# Mean energy of desorbing molecules from a sticking coefficient: is the thermal part 3kT/2 or 2kT?

I am modelling N₂ leaving a flat ruthenium surface. The internal state of the molecule is frozen, so each molecule is a structureless particle with translational energy alone. The surface is at 800 K. In the model a molecule sticks if the energy of its motion along the surface normal exceeds an assumed barrier $E_0$ of 0.5 eV, and otherwise it bounces off.

I know the sticking coefficient $S$ for a gas at temperature $T_g$, averaged over the molecules that hit the surface, with the surface held at $T$. Can I get the mean translational energy of all the desorbing molecules from $S$ alone? And is the thermal contribution $\tfrac32kT$ or $2kT$?

---

## Answer

Yes, you can, and the thermal contribution is $2kT$:

$$
\langle E\rangle_{\rm des}=2kT+kT^2\left.\frac{\partial\ln S(T_g;T)}{\partial T_g}\right|_{T_g=T}.
$$

For your barrier this gives $E_0+2kT$, or 637.9 meV. The value $\tfrac32kT$ is the mean energy of the molecules in a volume of gas. Desorption is counted per area and time, and that changes the average.

### Set-up

Let $\mathbf v$ be the velocity of an incoming molecule of mass $m$, with $v_z>0$ pointing towards the surface, and let $E=\tfrac12mv^2$. Let $s(\mathbf v;T)$ be the probability that this molecule sticks to a surface at temperature $T$. With $\beta_g=1/kT_g$, an ideal gas delivers molecules to the surface in proportion to $v_z\,e^{-\beta_gE}$. The averaged sticking coefficient is therefore

$$
S(T_g;T)=\frac{N(\beta_g)}{D(\beta_g)},\qquad
N=\int_{v_z>0}v_z\,s(\mathbf v;T)\,e^{-\beta_gE}\,d^3v,
$$

where $D$ is the same integral with $s=1$.

Now let gas and surface be in equilibrium at the same temperature $T$. Detailed balance says that molecules stick from velocity $\mathbf v$ at the same rate as molecules desorb with velocity $-\mathbf v$. Reversing a velocity leaves its energy unchanged. So the desorbing molecules are distributed as $v_z\,s\,e^{-\beta E}$, with $\beta=1/kT$. I assume that the adsorbed layer keeps its equilibrium distribution at $T$, and the same coverage, when the gas is removed. The distribution of the desorbing molecules then stays the same too.

Differentiating $N$ with respect to $\beta_g$ brings down a factor $-E$, so

$$
\langle E\rangle_{\rm des}=-\left.\frac{d\ln N}{d\beta_g}\right|_{\beta_g=\beta}
=-\left.\frac{\partial\ln S}{\partial\beta_g}\right|_{\beta_g=\beta}-\left.\frac{d\ln D}{d\beta_g}\right|_{\beta_g=\beta}.
\tag{1}
$$

The surface temperature inside $s$ stays fixed during this differentiation. What remains is to find how $D$ depends on $\beta_g$.

### A wrong attempt

**This attempt is wrong and ends at a wrong energy.**

> The denominator $D$ normalises the Maxwell–Boltzmann distribution. Each of the three velocity components contributes a factor $\beta_g^{-1/2}$, so
>
> $$D\propto\beta_g^{-3/2}.\tag{2}$$
>
> Hence $-d\ln D/d\beta_g=\tfrac32kT_g$. Since $-\partial/\partial\beta_g=kT_g^2\,\partial/\partial T_g$, equation (1) becomes
>
> $$\langle E\rangle_{\rm des}=\tfrac32kT+kT^2\left.\frac{\partial\ln S}{\partial T_g}\right|_{T_g=T}.$$
>
> For the barrier, $S=e^{-E_0/kT_g}$, and the last term equals $E_0$. The mean energy is $E_0+\tfrac32kT$, or 603.4 meV.

### The symptom

Split the wrong result into motion along the surface and motion along the normal.

The barrier acts on the normal energy $E_n=\tfrac12mv_z^2$ alone. The two velocity components along the surface therefore keep their Gaussian distributions and carry $\tfrac12kT$ each, $kT$ together. That leaves $E_0+\tfrac12kT$ for the normal motion.

The normal energy can also be found directly. Because $v_z\,dv_z=dE_n/m$, the desorbing molecules are distributed in normal energy as $e^{-E_n/kT}$ above $E_0$, with none below. The mean of this distribution is

$$
\langle E_n\rangle=\frac{\int_{E_0}^{\infty}E_n\,e^{-E_n/kT}\,dE_n}{\int_{E_0}^{\infty}e^{-E_n/kT}\,dE_n}=E_0+kT.
$$

The wrong attempt is short by $\tfrac12kT$. The shortfall does not depend on $E_0$, and it remains when the barrier is removed. With $E_0=0$ every molecule sticks, so the desorbing molecules must have the same mean energy as the arriving ones. The missing energy therefore has nothing to do with the barrier. It comes from the thermal term.

### The faulty line

The faulty line is (2). The integral that scales as $\beta_g^{-3/2}$ is

$$
\int e^{-\beta_gE}\,d^3v=\left(\frac{2\pi}{m\beta_g}\right)^{3/2},
$$

which counts molecules in a volume. The denominator of $S$ counts molecules arriving at a surface, and its integrand has an extra factor $v_z$.

The units show the mismatch as well. $N$ contains that factor $v_z$, so dividing it by the volume integral would give a "sticking coefficient" with the units of a velocity.

The extra factor favours fast molecules, because they cover more distance towards the surface in a given time. It raises the mean normal energy from $\tfrac12kT_g$ in the volume to $kT_g$ in the arriving flux. The motion along the surface is unaffected.

### The mended derivation

With the factor $v_z$ in place, the denominator is

$$
D=\int_0^\infty v_z\,e^{-\beta_gmv_z^2/2}\,dv_z\left(\int_{-\infty}^{\infty}e^{-\beta_gmu^2/2}\,du\right)^2
=\frac{1}{m\beta_g}\cdot\frac{2\pi}{m\beta_g}
=\frac{2\pi}{m^2\beta_g^2}.
$$

So $D\propto\beta_g^{-2}$, and $-d\ln D/d\beta_g=2/\beta_g=2kT_g$. Putting this into (1) and changing the variable from $\beta_g$ to $T_g$ gives

$$
\boxed{\;\langle E\rangle_{\rm des}=2kT+kT^2\left.\frac{\partial\ln S(T_g;T)}{\partial T_g}\right|_{T_g=T}\;}
$$

No particular form of $s$ was used, so the rule holds for any dependence of sticking on speed and angle, under the premises of the set-up.

For your barrier, the arriving molecules have the normalised normal-energy distribution $\beta_ge^{-\beta_gE_n}$, and

$$
S=\int_{E_0}^{\infty}\beta_g\,e^{-\beta_gE_n}\,dE_n=e^{-E_0/kT_g},
\qquad
kT_g^2\,\frac{\partial\ln S}{\partial T_g}=E_0 .
$$

The result is

$$
\langle E\rangle_{\rm des}=E_0+2kT,
$$

which agrees with the direct count: $E_0+kT$ along the normal plus $kT$ along the surface.

**A check with a gradual barrier.** Replace the step by $s=1-e^{-E_n/w}$, where $w>0$ sets the energy scale on which sticking rises. Averaging over the arriving molecules gives

$$
S=\frac{kT_g}{kT_g+w},\qquad
\langle E\rangle_{\rm des}=2kT+\frac{kT\,w}{kT+w}.
$$

Integrating the energy directly over the desorbing distribution gives the same expression. As $w\to0$ every molecule sticks and the mean falls to $2kT$. As $w\to\infty$ it rises to $3kT$.

### How large is the error in your model?

At 800 K, $kT$ is 68.9 meV. The slip lowers the mean energy by $\tfrac12kT$, or 34.5 meV:

| | Formula | Mean energy (meV) |
|---|---|---|
| Correct | $E_0+2kT$ | 637.9 |
| Wrong | $E_0+\tfrac32kT$ | 603.4 |

That is 5.4% of the correct total, and a quarter of the thermal part.

The slip does more damage when you work backwards. Suppose you take the correct mean energy and subtract $\tfrac32kT$ to find the barrier. You get $E_0+\tfrac12kT$, which is too high. The sticking coefficient predicted from that barrier is too low by the factor

$$
\frac{S_{\rm wrong}}{S}=e^{-T/(2T_g)} .
$$

With the surface still at 800 K, the model gives:

| Gas temperature (K) | $S$ from $E_0$ | $S$ from $E_0+\tfrac12kT$ | Ratio |
|---|---|---|---|
| 800 | 7.08 × 10⁻⁴ | 4.30 × 10⁻⁴ | 0.607 |
| 400 | 5.02 × 10⁻⁷ | 1.84 × 10⁻⁷ | 0.368 |

The colder the gas, the larger the relative error in sticking.

### Make sure you average over all directions

The sum rule gives the mean over the *total* desorbing flux. A detector that accepts only molecules leaving along the surface normal measures a different average. For those molecules $E_n=E$, and the flux per solid angle is distributed as $E\,e^{-E/kT}$ above $E_0$. Its mean is

$$
\langle E\rangle_{\rm normal}=E_0+2kT-\frac{E_0\,kT}{E_0+kT}.
$$

In your model this is 577.3 meV, which is 60.6 meV below the total-flux mean. That difference is larger than the $\tfrac12kT$ error above. So before you use the sum rule to extract $E_0$, average the measured energies over all exit directions, weighting each direction by its flux.

Detecting only molecules that leave along the normal lowers the mean energy by $E_0\,kT/(E_0+kT)$. The plot shows the mean energy above the barrier, $\langle E\rangle-E_0$, against $E_0$ for a surface held at 800 K. The curve for the normal direction starts at the total-flux value, falls as the barrier rises, and drops below the wrong attempt once $E_0$ exceeds $kT$, which is 68.9 meV.

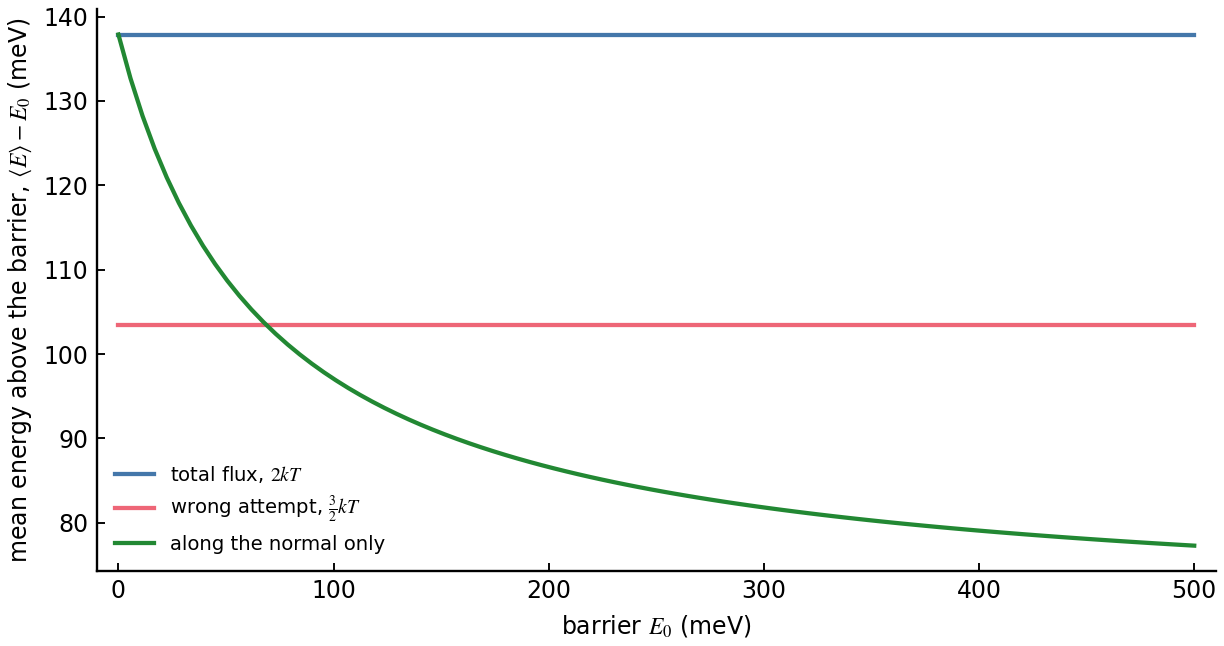

